# Maximum antenna ratio from Weibull charge-to-breakdown

**Conventions.** A polysilicon node rests on a thin gate oxide of area $S$. Area $C$ of the node is exposed to the plasma. The antenna ratio is $A=C/S$. The net plasma current density averaged over $C$ is $J$, counted positive in the direction in which it charges the node. The fluence $q$ is the charge per unit gate area conducted through the oxide. Charge-to-breakdown is the value of $q$ at first breakdown, so it is a charge per area. Logarithms are natural.

**Premises.**

- The collected current leaves the node through the gate oxide, uniformly over $S$.
- $J$ does not depend on $A$.
- The breakdown statistics depend on the fluence and the gate area, not on the rate at which the fluence is delivered.
- Test stress and plasma stress have the same polarity.

## Problem 1. From plasma current to oxide fluence

The node has capacitance $c$ per unit gate area and starts uncharged. A constant $J$ acts for a time $t$. Find $q$. Then treat a current density that varies in time.

**Solution.** Let $V\ge 0$ be the oxide voltage and $j$ the conduction current density in the oxide. Charge balance on the node reads

$$JC = jS + cS\,\frac{dV}{dt}.$$

Divide by $S$ and integrate from $0$ to $t$:

$$q=\int_0^t j\,dt' = AJt - cV(t).$$

In steady state $dV/dt=0$, and the oxide carries the current density $j=AJ$. The antenna ratio multiplies the plasma current density.

Since $cV\ge 0$, the estimate

$$q = AJt$$

does not understate the stress. If the plasma stops and the stored charge then drains through the gate oxide, $V$ returns to zero and the total fluence equals $AJt$. This expression is used from here on.

For a varying current density of fixed sign, $Jt$ is replaced by $\int_0^t J\,dt'$. With $J=J_i e^{-t/\tau}$ this gives

$$q=AJ_i\tau\left(1-e^{-t/\tau}\right).$$

## Problem 2. Weibull scale and shape from two readings

Test gates of area $S_0$ fail by fluence $q$ with probability

$$F_0(q)=1-\exp\!\left[-\left(\frac{q}{Q_0}\right)^m\right],\qquad Q_0>0,\; m>0.$$

(a) Interpret $Q_0$ and $m$. (b) Find both from the failure fractions $F_a$ at $q_a$ and $F_b$ at $q_b$. (c) Evaluate them for a model nitrided oxide with assumed readings: a failed fraction of 0.1 at 4 C/cm² and of 0.5 at 12 C/cm².

**Solution.** (a) At $q=Q_0$ the failed fraction is $1-1/e$ for every $m$. The surviving fraction is $R_0=1-F_0$, and the failure rate per unit fluence among survivors is

$$-\frac{d\ln R_0}{dq}=\frac{m}{Q_0}\left(\frac{q}{Q_0}\right)^{m-1}.$$

It rises with fluence for $m>1$, is constant for $m=1$ and falls for $m<1$.

(b) Take the logarithm of $-\ln(1-F_0)=(q/Q_0)^m$:

$$\ln[-\ln(1-F_0)] = m\ln q - m\ln Q_0 .$$

This is a straight line in $\ln q$ with slope $m$. Two points give

$$m=\frac{\ln\!\left[\dfrac{\ln(1-F_b)}{\ln(1-F_a)}\right]}{\ln(q_b/q_a)},\qquad
Q_0=\frac{q_b}{[-\ln(1-F_b)]^{1/m}} .$$

(c) The model oxide has $m$ = 1.71 and $Q_0$ = 14.9 C/cm². Since $m>1$, its failure rate rises with fluence.

## Problem 3. Transfer to another gate area

A gate fails at the first breakdown anywhere in its area. Equal patches of oxide fail independently and with the same statistics. Find the failure probability $F_S(q)$ of a gate of area $S$, its Weibull scale and its mean charge-to-breakdown.

**Solution.** Choose a patch area $a$ with $S=na$ and $S_0=n_0a$, where $n$ and $n_0$ are whole numbers. Let $r(q)$ be the survival probability of a patch. A gate survives if all its patches survive:

$$R_S=r^n,\qquad R_0=r^{n_0}\quad\Rightarrow\quad R_S=R_0^{\,n/n_0}=R_0^{\,S/S_0}.$$

This covers rational $S/S_0$. Survival cannot rise when area is added, so rational ratios just above and just below an irrational one enclose its value, and the same law follows.

Insert $R_0=\exp[-(q/Q_0)^m]$:

$$F_S(q)=1-\exp\!\left[-\frac{S}{S_0}\left(\frac{q}{Q_0}\right)^m\right].$$

The shape $m$ is unchanged. The scale becomes

$$Q_S=Q_0\left(\frac{S_0}{S}\right)^{1/m}.$$

The mean is the integral of the survival probability:

$$\langle q\rangle_S=\int_0^\infty e^{-(q/Q_S)^m}\,dq=Q_S\,\Gamma\!\left(1+\frac1m\right).$$

For the model oxide, doubling the gate area multiplies both the scale and the mean by $2^{-1/m}$ = 0.667.

## Problem 4. The maximum antenna ratio

A gate of area $S$ may fail with probability at most $F$, where $0<F<1$. The plasma supplies $J>0$ for a time $t$. (a) Find the largest permitted $A$. (b) Find how it responds to $t$, $S$, $F$ and $m$.

**Solution.** (a) Put $q=AJt$ into the area-scaled distribution:

$$F_S=1-\exp\!\left[-\frac{S}{S_0}\left(\frac{AJt}{Q_0}\right)^m\right].$$

At fixed $S$, $J$ and $t$ this rises strictly with $A$. The condition $F_S\le F$ therefore sets an upper bound on $A$, reached at equality:

$$\frac{S}{S_0}\left(\frac{A_{\max}Jt}{Q_0}\right)^m=-\ln(1-F).$$

Solve for the antenna ratio:

$$\boxed{A_{\max}=\frac{Q_0}{Jt}\left[\frac{S_0}{S}\bigl(-\ln(1-F)\bigr)\right]^{1/m}}$$

Both $Q_0$ and $Jt$ are charges per area, and the bracket is a pure number, so $A_{\max}$ is dimensionless.

(b) Write $B$ for the bracket. Each derivative below holds the other parameters fixed.

- Time: $\partial\ln A_{\max}/\partial\ln t=-1$. Halving the exposure doubles the permitted ratio.
- Gate area: $\partial\ln A_{\max}/\partial\ln S=-1/m$.
- Failure probability:

$$\frac{\partial\ln A_{\max}}{\partial\ln F}=\frac{F}{m(1-F)[-\ln(1-F)]}\;\longrightarrow\;\frac1m\quad(F\to0).$$

- Shape: $\partial\ln A_{\max}/\partial m=-(\ln B)/m^2$. For $B<1$ a larger $m$ permits a larger antenna ratio at the same $Q_0$.

## Problem 5. A chip with many gates

A chip has $N$ gates on separate nodes, which fail independently. Gate $i$ has area $S_i$ and antenna ratio $A_i$. All nodes receive the same $Jt$. The chip fails if any gate fails, and its failure probability may be at most $F_c$. Find the condition on the antenna ratios, then the bound for identical gates.

**Solution.** The chip survives with the product of the gate survival probabilities. The exponents add:

$$1-F_{\rm chip}=\exp\!\left[-\sum_{i=1}^{N}\frac{S_i}{S_0}\left(\frac{A_iJt}{Q_0}\right)^m\right].$$

The requirement $F_{\rm chip}\le F_c$ becomes a damage budget:

$$\sum_{i=1}^{N}\frac{S_i}{S_0}\left(\frac{A_iJt}{Q_0}\right)^m\le-\ln(1-F_c).$$

For identical gates $S_i=S$ and $A_i=A$, so

$$A_{\max}=\frac{Q_0}{Jt}\left[\frac{S_0}{NS}\bigl(-\ln(1-F_c)\bigr)\right]^{1/m}.$$

This is the boxed result with the total gate area $NS$ in place of $S$. Equivalently, each gate is assigned the failure probability $F=1-(1-F_c)^{1/N}$.

## Problem 6. From antenna ratio to polysilicon perimeter

During overetch a mask covers the top of the polysilicon, and its vertical sidewalls of height $h$ are exposed. The node has total perimeter $P$. Find the largest permitted $P$, and find whether a larger gate permits a longer perimeter.

**Solution.** The exposed area is $C=Ph$, hence $A=Ph/S$ and

$$P_{\max}=\frac{A_{\max}S}{h}.$$

At fixed $N$, $F_c$, $J$, $t$ and $h$, the ratio obeys $A_{\max}\propto S^{-1/m}$. Therefore

$$P_{\max}\propto S^{\,1-1/m}.$$

For $m>1$ a larger gate permits a longer perimeter although its permitted antenna ratio is smaller. For $m=1$ the permitted perimeter is independent of $S$. For $m<1$ it shrinks as $S$ grows.

A straight line of width $L$ and length $\ell$ has perimeter $2(\ell+L)$, so its largest length is $\ell_{\max}=P_{\max}/2-L$.

## Problem 7. Thin nitrided oxide gates in polysilicon overetch

Apply the chain to the model nitrided oxide of Problem 2. Each node is a straight polysilicon line of width $L$. It crosses the thin oxide over a length $W$, so $S=LW$. The rest lies on thick oxide that carries no current. Stress before the polysilicon clears is set to zero in this model, and $J$ is averaged over the sidewalls.

| Quantity | Value | Status |
|---|---|---|
| Test gate area $S_0$ | 10000 µm² | assumed |
| Line width $L$ | 100 nm | given |
| Crossing length $W$ | 1 µm | given |
| Sidewall height $h$ | 150 nm | given |
| Number of gates $N$ | 10000 | given |
| Chip failure limit $F_c$ | 0.001 | given |
| Overetch time $t$ | 20 s | given |
| Net current density $J$ | 1 mA/cm² | assumed |

(a) Find the permitted antenna ratio and line length. (b) Check the stored charge left out in Problem 1. (c) A group of 100 gates needs a perimeter of 100 µm each. Find the perimeter left for the other gates. (d) Find the permitted overetch time if all gates have that longer perimeter.

**Solution.** (a) The plasma supplies $Jt$ = 0.0200 C/cm² of exposed sidewall. One gate has $S$ = 0.100 µm², and all gates together have $NS$ = 1000 µm². The bracket is

$$B=\frac{S_0}{NS}\bigl(-\ln(1-F_c)\bigr),$$

with the value 0.0100. Its power $B^{1/m}$ is 0.0682, and $Q_0/(Jt)$ is 743. Their product is

**$A_{\max}$ = 50.7.**

The oxide then carries $A_{\max}J$ = 50.7 mA/cm² and receives a fluence of 1.01 C/cm².

The permitted perimeter is $P_{\max}$ = 33.8 µm. The permitted line length is $\ell_{\max}$ = 16.8 µm, which exceeds the crossing length $W$, so the layout is possible.

The shape parameter enters through $\partial\ln A_{\max}/\partial m$ = 1.57 at fixed $Q_0$. The positive sign means that an overestimated $m$ yields too generous a limit.

How does the number of gates on the chip shift the permitted antenna ratio? The chip failure probability of the model oxide is plotted against $A$ for three values of $N$, with identical gates of area $S$ = 0.100 µm² and $Jt$ = 0.0200 C/cm² held fixed. Each curve crosses the limit $F_c$ at its own $A_{\max}$, and the crossing moves to smaller ratios as $N$ grows.

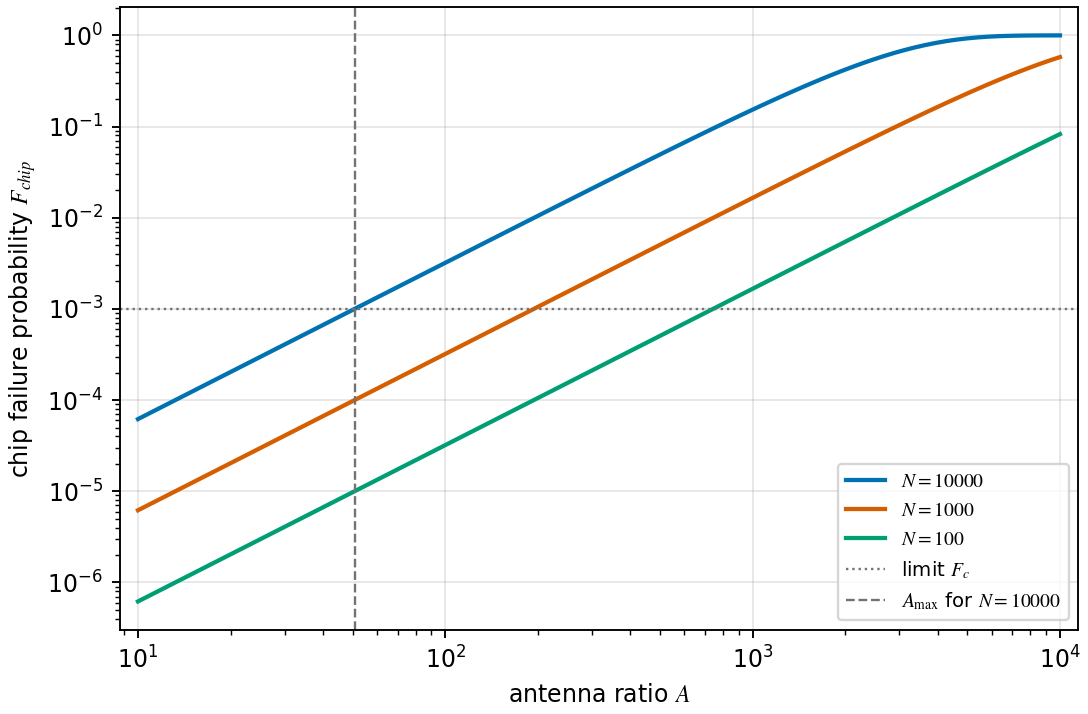

(b) Take the node capacitance as that of the gate oxide, $c=\varepsilon_r\varepsilon_0/d$. Assume a relative permittivity $\varepsilon_r$ of 4.5, a thickness $d$ of 2.5 nm and a final voltage $V$ of 4 V. The stored charge per gate area is 6.38 × 10⁻⁶ C/cm². Divided by $A_{\max}Jt$ it gives 6.29 × 10⁻⁶. This is the relative amount by which $q=AJt$ exceeds the fluence conducted up to the end of the overetch.

(c) Let the 100 gates of the group have ratio $A_2=P_2h/S$ = 150. Call their number $N_2$ and the ratio of the others $A_1$. With equal gate areas the damage budget at its limit reads

$$N_2A_2^m+(N-N_2)A_1^m=NA_{\max}^m .$$

Solve for $A_1$:

$$A_1=\left[\frac{NA_{\max}^m-N_2A_2^m}{N-N_2}\right]^{1/m}.$$

The group makes up 1 % of the gates and uses 6.43 % of the budget. The others may have $A_1$ = 49.0, which corresponds to a perimeter of 32.7 µm each. The chip failure probability stays at $F_c$.

(d) At fixed failure probability the product $At$ is fixed. If all gates have ratio $A_2$, the overetch may last

$$t_2=t\,\frac{A_{\max}}{A_2},$$

which is 6.76 s. The longer perimeter must be paid for with a shorter overetch. These limits belong to the model oxide and its assumed parameters.